# Parrinello–Rahman dynamics: limits and scaling

## Equations of motion

A periodic cell has its edge vectors as the columns of a matrix $h$, volume $V=\det h>0$ and metric $G=h^Th$. It holds $N$ atoms of mass $m$ at positions $r_i=hs_i$. With potential energy $U$ (periodic images included), external hydrostatic pressure $p$ and cell inertia $W$, the Lagrangian is

$$\mathcal L=\sum_i\frac m2\dot s_i^TG\dot s_i-U+\frac W2\mathrm{Tr}(\dot h^T\dot h)-pV .$$

The momentum conjugate to $s_i$ is $q_i=mG\dot s_i$. It obeys $\dot q_i=h^TF_i$, where $F_i$ is the force on atom $i$, so

$$m\ddot s_i=h^{-1}F_i-mG^{-1}\dot G\dot s_i .$$

Define $v_i=h\dot s_i$ and $\sigma=\partial V/\partial h=Vh^{-T}$. The derivative of the atomic kinetic energy with respect to $h$ is $\sum_i mv_iv_i^Th^{-T}$, which gives the cell equation

$$W\ddot h=(P_{\rm int}-pI)\,\sigma,\qquad VP_{\rm int}=\sum_i mv_iv_i^T-\left(\frac{\partial U}{\partial h}\right)_{s}h^T .$$

Here $I$ is the unit matrix, and pressure is positive in compression. For pair forces the last term, with its sign, equals $\sum_{\rm pairs}F_{ij}r_{ij}^T$. The vector $r_{ij}$ points from atom $j$, or its periodic image, to atom $i$, and $F_{ij}$ is the force that it exerts on $i$.

## Dimensional analysis

Since $h$ is a length, $W$ is a mass. Take a cubic reference cell of edge $L$, total mass $M=Nm$, density $\rho=M/L^3$ and bulk modulus $B_0$. Measure lengths in $L$, pressures in $B_0$ and times in $L\sqrt{\rho/B_0}$. With tildes for the scaled quantities, the cell equation becomes

$$\frac WM\frac{d^2\tilde h}{d\tilde t^2}=\left(\tilde P_{\rm int}-\frac p{B_0}I\right)\tilde\sigma .$$

At temperature $T$ the kinetic part of $\tilde P_{\rm int}$ is of order $Nk_BT/(B_0V)$, and the scaled atomic spacing is $N^{-1/3}$. A given crystal therefore has four control parameters: $W/M$, $N$, $p/B_0$ and $Nk_BT/(B_0V)$.

## Elastic modes of the cell

Take a cubic crystal at $p=0$ and $T=0$, and write $h=L(I+\varepsilon)$ with a small symmetric strain of amplitude $e$, where $e^2=\mathrm{Tr}\,\varepsilon^2$. For now, keep the atoms at their energy minimum for each strain and leave out their inertia.

Along an eigenvector of the elastic tensor with eigenvalue $\lambda$, the kinetic energy is $WL^2\dot e^2/2$ and the potential energy is $L^3\lambda e^2/2$. Hence

$$\omega^2=\frac{\lambda L}{W}.$$

In terms of the Voigt constants, $\lambda=3B_0=C_{11}+2C_{12}$ for the breathing mode, $\lambda=C_{11}-C_{12}$ for the two tetragonal modes, and $\lambda=2C_{44}$ for the three shears.

## Light and heavy cells

To restore atomic inertia, let a shear couple to one optical mode whose frequency at fixed cell is $\omega_0$. The breathing mode is taken to be uncoupled. Let $\lambda_c$ be the shear eigenvalue with the $s_i$ clamped, and put $\Omega^2=\lambda_cL/W$.

Use the mass-weighted coordinates $x=\sqrt W\,Le$ for the cell and $y$ for the optical mode. The Lagrangian has no product of $\dot h$ with $\dot s_i$, so to quadratic order the coupling lies in the potential:

$$U=\tfrac12\Omega^2x^2+\kappa\Omega\omega_0xy+\tfrac12\omega_0^2y^2,\qquad 0<\kappa<1 .$$

Minimising over $y$ gives the relaxed eigenvalue $2C_{44}=\lambda_c(1-\kappa^2)$. Define

$$z=\frac{\omega^2}{\omega_0^2},\qquad w=\frac W{W_*},\qquad W_*=\frac{\lambda_cL}{\omega_0^2}.$$

The normal modes satisfy $(z-1/w)(z-1)=\kappa^2/w$, with roots

$$z_\pm=\frac{1+w\pm\sqrt{(1-w)^2+4\kappa^2w}}{2w}.$$

**Heavy cell, $w\gg1$.** Expansion in $1/w$ gives

$$z_-=\frac{1-\kappa^2}{w}\left(1-\frac{\kappa^2}{w}+\dots\right),\qquad z_+=1+\frac{\kappa^2}{w}+\dots$$

The cell oscillates with the relaxed modulus, which recovers the previous section. The optical frequency rises by the fraction $\delta=\kappa^2/(2w)$ to leading order.

**Light cell, $w\ll1$.** Expansion in $w$ gives

$$z_+=\frac1w+\kappa^2+\dots,\qquad z_-=(1-\kappa^2)(1-\kappa^2w+\dots).$$

The cell now oscillates with the clamped modulus. It follows the optical motion and lowers that frequency to $\omega_0\sqrt{1-\kappa^2}$.

**Crossover, $w=1$.** The two motions mix equally, and $z_\pm=1\pm\kappa$.

Compared with the shear frequencies of the cell alone, $\omega_0/\sqrt w$ for the clamped modulus and $\omega_0\sqrt{(1-\kappa^2)/w}$ for the relaxed one, the coupled frequencies $\omega_0\sqrt{z_\pm}$ bend apart near $w=1$ in an avoided crossing, plotted here for an assumed coupling $\kappa=0.5$. As $w$ grows, the upper mode leaves the clamped curve and levels off at $\omega_0$. The lower mode starts near $\omega_0\sqrt{1-\kappa^2}$ and joins the relaxed curve.

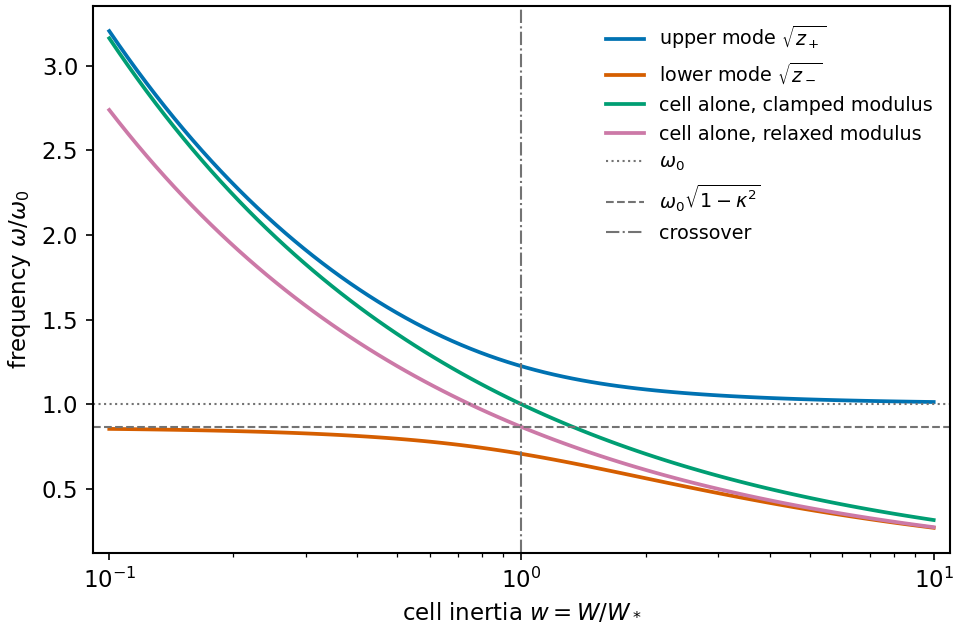

**Time-step limit.** For a harmonic mode, the Verlet rule with step $\Delta t$ reads $x_{n+1}=(2-\omega^2\Delta t^2)x_n-x_{n-1}$. It is stable for $\omega\Delta t<2$, so the breathing mode requires

$$W>W_\Delta=\tfrac34B_0L\,\Delta t^2 .$$

## Small and large systems

At fixed density, $L\propto N^{1/3}$. In continuum elasticity, the longest transverse sound wave along a cell edge has frequency $\omega_T=(2\pi/L)\sqrt{C_{44}/\rho}$. For a heavy cell, the lower shear frequency $\omega_-=\omega_0\sqrt{z_-}$ then obeys

$$\frac{\omega_-^2}{\omega_T^2}=\frac{W_{\rm ac}}{W}\left(1-\frac{\kappa^2}{w}+\dots\right),\qquad W_{\rm ac}=\frac{M}{2\pi^2}.$$

At fixed $W$, the leading-order crossover is $N=2\pi^2W/m$. In smaller systems the cell shears more slowly than this wave oscillates, and in larger ones it shears faster.

Both $W_*$ and $W_\Delta$ grow as $N^{1/3}$. Enlarging the system at fixed $W$ therefore leads into the light-cell regime and to an unstable time step. Holding the cell frequencies fixed requires $W\propto N^{1/3}$, whereas holding their ratio to $\omega_T$ fixed requires $W\propto N$ for a heavy cell.

In a canonical ensemble with the quadratic energy above, equipartition gives the shear fluctuation

$$\langle e^2\rangle=\frac{k_BT}{2C_{44}V}.$$

This is independent of $W$, and the root-mean-square strain falls as $N^{-1/2}$.

## Low and high pressure

For a cubic cell of variable edge $\ell$ with $P_{\rm int}=PI$, the cell equation reduces to $W\ddot\ell=\ell^2(P-p)$. Linearising about $P=p$ with $B=-V\,dP/dV$ gives the breathing frequency $\omega_b^2=3B\ell/W$.

At $T=0$, assume $B=B_0+B'p$ with constant $B'>1/3$. Integration gives $\ell=L(1+\xi)^{-1/(3B')}$, where $\xi=p/p_*$ and $p_*=B_0/B'$. Therefore

$$\frac{\omega_b(p)}{\omega_b(0)}=(1+\xi)^a,\qquad a=\frac{3B'-1}{6B'} .$$

The ratio is $1+a\xi+\dots$ for $\xi\ll1$ and $\xi^a(1+a/\xi+\dots)$ for $\xi\gg1$. The crossover pressure $p_*$ contains neither $W$ nor $N$.

## Low and high temperature

As $W\to0$ the breathing period shrinks as $\sqrt W$, while $\dot s_i$ and $\dot q_i$ contain no $W$. Both $s_i$ and $q_i$ are then frozen during one period, and $v_i=h^{-T}q_i/m\propto1/\ell$.

For isotropic velocities, the kinetic pressure $Nk_BT/V$ thus varies as $V^{-5/3}$ during the oscillation. It adds $\tfrac{5}{3}Nk_BT/V$ to the modulus $B_c$ obtained from $U$ at fixed $s_i$:

$$\omega_b^2=\frac{3B_c\ell}{W}(1+\tau),\qquad \tau=\frac T{T_*},\qquad T_*=\frac{3B_cV}{5Nk_B}.$$

At fixed mean volume and $B_c$, the frequency is multiplied by $1+\tau/2+\dots$ for $\tau\ll1$. For $\tau\gg1$ the factor is $\sqrt\tau\,[1+1/(2\tau)+\dots]$, and the kinetic pressure supplies the leading restoring force.

## Numbers for a model semiconductor

Consider a model cubic semiconductor with atoms of mass 28 amu, at 300 K and with a time step of 1 fs. The following parameters are assumed, so the results belong to the model:

- volume per atom: 0.02 nm³
- $C_{11}$, $C_{12}$ and $C_{44}$: 160, 60 and 80 GPa
- optical frequency $\omega_0/2\pi$: 15 THz
- coupling $\kappa$: 0.5
- pressure derivative $B'$: 4
- clamped bulk modulus: $B_c=B_0$, which is 93.3 GPa

| $N$ | $L$ (nm) | $W_\Delta$ (amu) | $W_*$ (amu) | $W_{\rm ac}$ (amu) | $\sqrt{\langle e^2\rangle}$ (%) |
|---|---|---|---|---|---|
| 64 | 1.09 | 0.0458 | 15.7 | 90.8 | 0.450 |
| 1000 | 2.71 | 0.114 | 39.3 | 1420 | 0.114 |
| 64000 | 10.9 | 0.458 | 157 | 9.08 × 10⁴ | 0.0142 |

In each row $W_\Delta<W_*<W_{\rm ac}$, and the ratio $W_{\rm ac}/W_*$ grows as $N^{2/3}$.

For 1000 atoms, the two coupled frequencies $\omega_0\sqrt{z_\pm}/2\pi$ are listed below. The values from the two-term expansions of $z_\pm$ stand in parentheses.

| $w$ | $W$ (amu) | Lower (THz) | Upper (THz) |
|---|---|---|---|
| 1/10 | 3.93 | 12.8 (12.8) | 48.1 (48.0) |
| 1 | 39.3 | 10.6 | 18.4 |
| 10 | 393 | 4.05 (4.06) | 15.2 (15.2) |

The pressure crossover lies at 23.3 GPa. A pressure of 1 GPa raises the breathing frequency by 1.94 %, against 1.96 % from the linear term. The temperature scale $T_*$ is 8.11 × 10⁴ K, so at 300 K the kinetic term raises the light-cell breathing frequency by 0.185 %.

A target optical shift $\delta$ fixes the cell mass to leading order as $W=\kappa^2W_*/(2\delta)$. For a shift of 0.1 % with 1000 atoms, this gives 4910 amu and a shear period of 0.862 ps. That mass exceeds $W_{\rm ac}$, so the cell shears more slowly than the longest transverse sound wave along its edge oscillates.